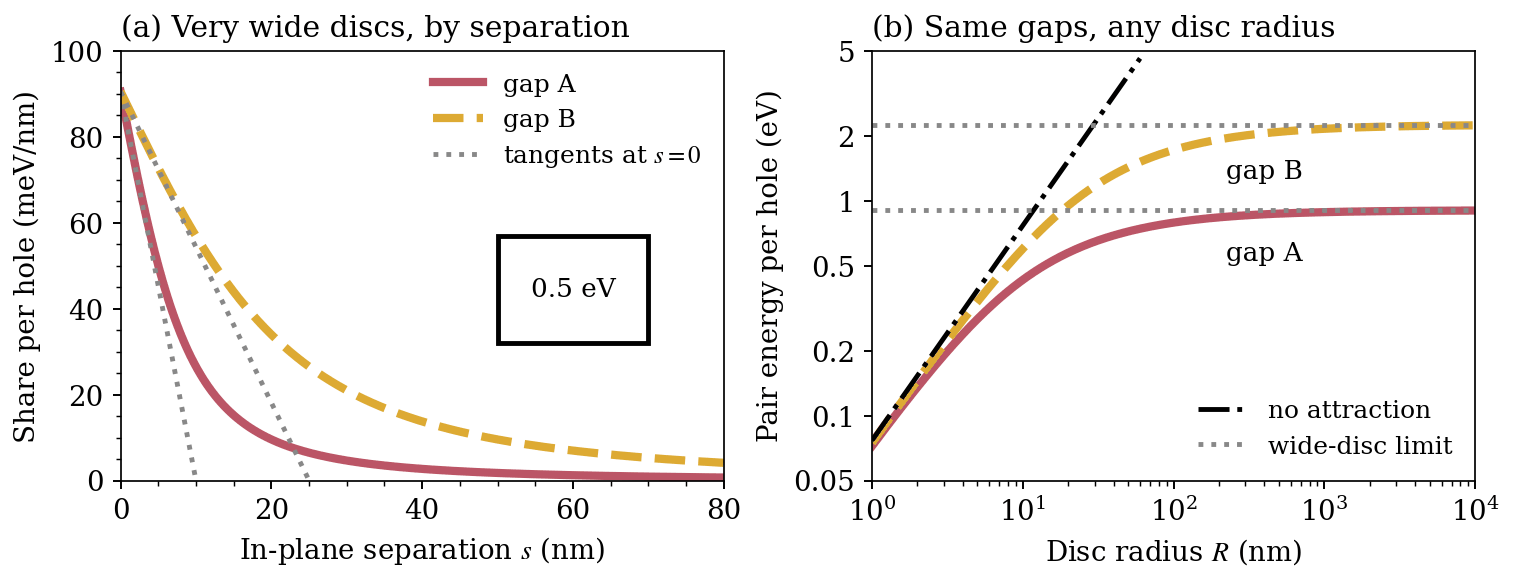

**Exercise.** Two parallel, coaxial discs in vacuum carry smooth, fixed charge of equal and opposite density. One is a sheet of holes; the other, a distance $d$ away, holds the counter-charge. The figure compares two such gaps, A and B, at the same charge density.

Panel (a) sorts the electrostatic energy by the in-plane separation $s$ of the charge elements, with repulsion within the discs and attraction between them both counted. For very wide discs, the share per hole is

$$f(s)=f_0\left(1-\frac{s}{\sqrt{s^2+d^2}}\right),$$

and the area under the curve, taken to infinite $s$, is the pair energy per hole.

1. Find both gaps from panel (a).
2. Check them with panel (b), without using any slope.
3. What fraction of the wide-disc energy lies outside the triangle formed by the axes and the tangent?

**Solution.**

1. For $s\ll d$, the square root is nearly $d$, so $f\approx f_0(1-s/d)$. This straight line is the tangent, and it reaches zero at $s=d$. The dotted lines meet the horizontal axis at about 10 nm for A and 25 nm for B.

2. The total area is

$$f_0\int_0^\infty\left(1-\frac{s}{\sqrt{s^2+d^2}}\right)ds=f_0d.$$

The gap is therefore the plateau in (b) divided by the starting height in (a), which is about 90 meV/nm. For A, the plateau near 0.9 eV gives $900/90=10$ nm. For B, a plateau near 2.25 eV gives $2250/90=25$ nm. The start of each curve and its whole area yield the same length.

3. The triangle has area $\tfrac12f_0d$, exactly half the total. The other half lies between the curve and the tangent, and then under the long tail. For A, that half is about 0.45 eV, slightly less than the marked box; for B, it is more than two boxes. The fraction is the same for every gap, because changing $d$ only stretches the curve sideways.